## Appendix: Schmid factors of a [111] silicon neck and their inversion

### Schmid factors for loads along symmetry axes

A neck carries a uniaxial stress of magnitude $\sigma$ along the unit vector $\mathbf l$. A slip system with unit plane normal $\mathbf n$ and unit slip direction $\mathbf b$ then has the resolved shear stress

$$\tau=m\sigma,\qquad m=|(\mathbf n\cdot\mathbf l)(\mathbf b\cdot\mathbf l)| .$$

Tension and compression give the same $m$. Slip in silicon is taken on the twelve {111}⟨110⟩ systems, where a plane and its reverse, or a direction and its reverse, count once. Inserting the axes gives:

| Axis | Loaded systems | $m$ of each | Value | Systems with $m=0$ |
|---|---|---|---|---|
| [001] | 8 | $1/\sqrt6$ | 0.408 | 4 |
| [111] | 6 | $\sqrt6/9$ | 0.272 | 6 |
| [110] | 4 | $1/\sqrt6$ | 0.408 | 8 |

For [111], the plane (111) has $\mathbf b\cdot\mathbf l=0$ for its three directions. Each of the other three planes has $|\mathbf n\cdot\mathbf l|=1/3$ and two directions with $|\mathbf b\cdot\mathbf l|=2/\sqrt6$, hence six systems with $m_0=\sqrt6/9$.

### The tilted neck

Let the neck axis be parallel to $(1+e_1,\,1+e_2,\,1+e_3)$ with $e_1+e_2+e_3=0$. The vector $\mathbf e$ is perpendicular to [111], so the tilt angle $\theta$ from [111] obeys

$$\tan\theta=\sqrt{q/3},\qquad q=e_1^2+e_2^2+e_3^2 .$$

Label the six systems $(i,j)$, $i\ne j$: the plane normal has its minus sign at index $i$, and the slip direction has its zero at index $j$. Since the $e_i$ sum to zero, the scalar products are proportional to $1-2e_i$ and $2-e_j$. With the squared length $3+q$ of the axis vector,

$$m_{ij}=\frac{\sqrt6}{9}\,\frac{(1-2e_i)(1-e_j/2)}{1+q/3},\qquad e_i<\tfrac12,\; e_j<2 .$$

### Problem

A float-zone neck of nominal axis [111] stands under an axial compressive force $F$ = 20.0 N, with standard uncertainty 0.1 N. Its diameter is $d$ = 3.00 mm, with standard uncertainty 0.02 mm. In a time $t$ = 300 s, taken as free of error, dislocations on the six systems glide the distances $x_{ij}$ below. All these values are made for this exercise, and the distances are rounded to whole micrometres.

| System $(i,j)$ | Plane | Direction | $x_{ij}$ (µm) |
|---|---|---|---|
| (1,2) | $(\bar111)$ | [101] | 188 |
| (1,3) | $(\bar111)$ | [110] | 190 |
| (2,1) | $(1\bar11)$ | [011] | 207 |
| (2,3) | $(1\bar11)$ | [110] | 216 |
| (3,1) | $(11\bar1)$ | [011] | 218 |
| (3,2) | $(11\bar1)$ | [101] | 226 |

Each distance has an independent standard uncertainty $u$ = 1 µm, rounding included. The model assumes uniform, constant temperature and uniaxial stress, and a glide velocity $v=M\tau$ with one mobility $M$ for all six systems. The load alone drives the glide. Find $M$, the tilt angle and the tilt direction, with their uncertainties.

### Inversion

With $\sigma=4F/(\pi d^2)$ and $L=M\sigma m_0t$, the model reads

$$x_{ij}=K(1-2e_i)(1-e_j/2),\qquad K=\frac{L}{1+q/3}.$$

Add the two distances on plane $i$, and separately the two whose slip direction has its zero at $i$:

$$P_i=\sum_{j\ne i}x_{ij}=K\left(2-\tfrac72e_i-e_i^2\right),\qquad
C_i=\sum_{j\ne i}x_{ji}=K\left(2+e_i-e_i^2\right).$$

The quadratic terms cancel in the difference:

$$D_i=C_i-P_i=\tfrac92Ke_i .$$

The sum of all six distances is $S=K(6-q)$. Let $p^2=D_1^2+D_2^2+D_3^2=\tfrac{81}{4}K^2q$. Eliminating $q$ gives

$$K^2-\frac{SK}{6}-\frac23\left(\frac p9\right)^2=0 .$$

For $p>0$ the product of its roots is negative, so one root is positive. With $R=\sqrt{S^2+32p^2/27}$,

$$K=\frac{S+R}{12},\qquad e_i=\frac{2D_i}{9K},\qquad
L=\frac{3R-S}{12},\qquad \tan\theta=\frac{8p}{3\sqrt3\,(S+R)} .$$

The third formula follows from $R=K(6+q)$. The mobility is

$$M=\frac{\pi d^2L}{4Fm_0t}.$$

The tilt direction is the azimuth $\varphi$ of $\mathbf e$, measured from $[2\bar1\bar1]$ towards $[01\bar1]$. Projection of $\mathbf D$ on these two perpendicular directions gives, for $D_1>0$,

$$\tan\varphi=\frac{D_2-D_3}{\sqrt3\,D_1}.$$

The data give $D_1$ = 47.0 µm, $D_2$ = -9.0 µm and $D_3$ = -38.0 µm. Further, $S$ = 1245.0 µm, $p$ = 61.11 µm and $R$ = 1246.78 µm. Hence $K$ = 207.65 µm and $L$ = 207.94 µm, and the axis components are $e_1$ = 0.0503, $e_2$ = −0.00963 and $e_3$ = −0.0407.

### How the errors carry through

The errors are propagated to first order. Each $D_i$ contains two distances with a plus sign and two with a minus sign, and each pair $D_i$, $D_j$ shares two distances with opposite signs. Therefore

$$\operatorname{cov}(D_i,D_j)=u^2(6\delta_{ij}-2),\qquad \operatorname{var}S=u_S^2,\qquad u_S=u\sqrt6,\qquad \operatorname{cov}(S,D_i)=0 .$$

By this covariance, the component of the error of $\mathbf D$ along any unit vector perpendicular to [111] also has variance $u_S^2$, since the components of such a vector sum to zero. This holds along $\mathbf D$, where the component is $\delta p$, and across it, where it equals $p\,\delta\varphi$. Thus

$$u_\varphi=\frac{u_S}{p}.$$

Differentiating the formula for $\tan\theta$, and using $32p^2/27=R^2-S^2$, gives

$$\frac{\delta(\tan\theta)}{\tan\theta}=\frac1R\left(\frac{S}{p}\,\delta p-\delta S\right),\qquad
u_\theta=\frac{\tan\theta}{1+\tan^2\theta}\,\frac{u_S}{R}\sqrt{1+\frac{S^2}{p^2}} .$$

Similarly,

$$u_L=\frac{u_S}{12}\sqrt{\left(\frac{3S}{R}-1\right)^2+\left(\frac{32p}{9R}\right)^2}.$$

With independent errors of $F$, $d$ and the distances,

$$\left(\frac{u_M}{M}\right)^2=\left(\frac{u_L}{L}\right)^2+\left(\frac{2u_d}{d}\right)^2+\left(\frac{u_F}{F}\right)^2 .$$

The three terms have the square roots 0.20 %, 1.3 % and 0.50 %. The diameter contributes most to the uncertainty of $M$. Neither $F$ nor $d$ enters the formulas for $\theta$ and $\varphi$, so their errors leave the inferred axis unchanged.

### Answer and consistency

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $M$ in µm/(s MPa) | 0.900 | 0.013 |
| $\theta$ in degrees | 2.16 | 0.09 |
| $\varphi$ in degrees | 19.6 | 2.3 |

Six distances determine three combinations of parameters, $L$ and the two independent components of $\mathbf e$, and leave three conditions for testing the model. One of them is linear in the distances:

$$W=(x_{12}+x_{23}+x_{31})-(x_{21}+x_{32}+x_{13})=0 .$$

Both brackets equal $K(3+e_1e_2+e_2e_3+e_3e_1)$. The data give $W$ = -1.0 µm with standard uncertainty $u_S$ = 2.4 µm, so $W$ agrees with zero within this uncertainty. Distances recomputed from the inferred parameters differ from each of the six readings by less than $u$.

At the inferred axis, system (3,2) has the largest Schmid factor of the six, 0.295, compared with 0.272 at zero tilt. The smallest is 0.246, on system (1,2). The tilt thus removes the equality of the six resolved stresses, and the six glide distances determine its size and direction.

From their common value at zero tilt, three of the Schmid factors rise and three fall as the neck axis tilts away from [111]. The curves show the six $m_{ij}$ against $\theta$, with the azimuth held at the inferred $\varphi$ = 19.6°. The vertical line marks the inferred tilt of 2.16°.

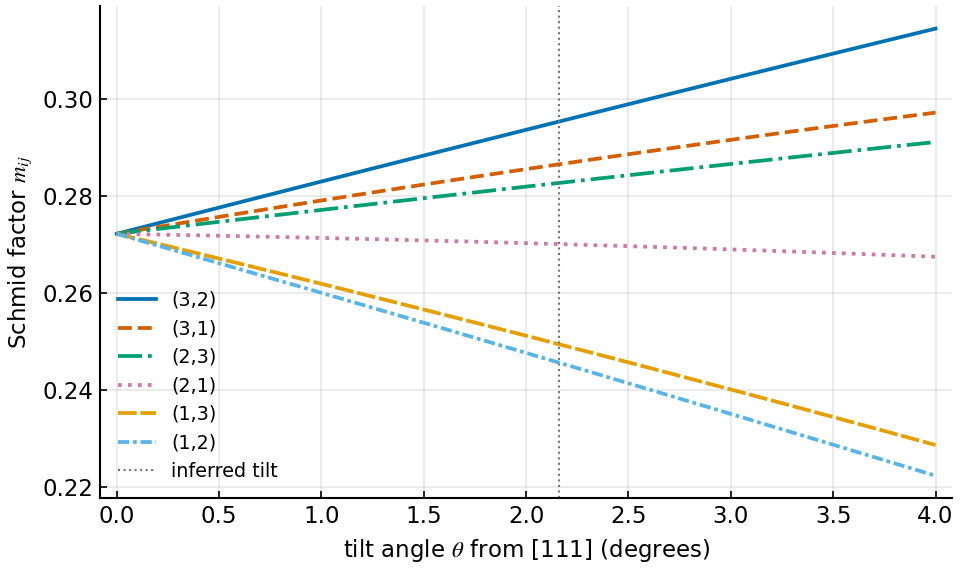

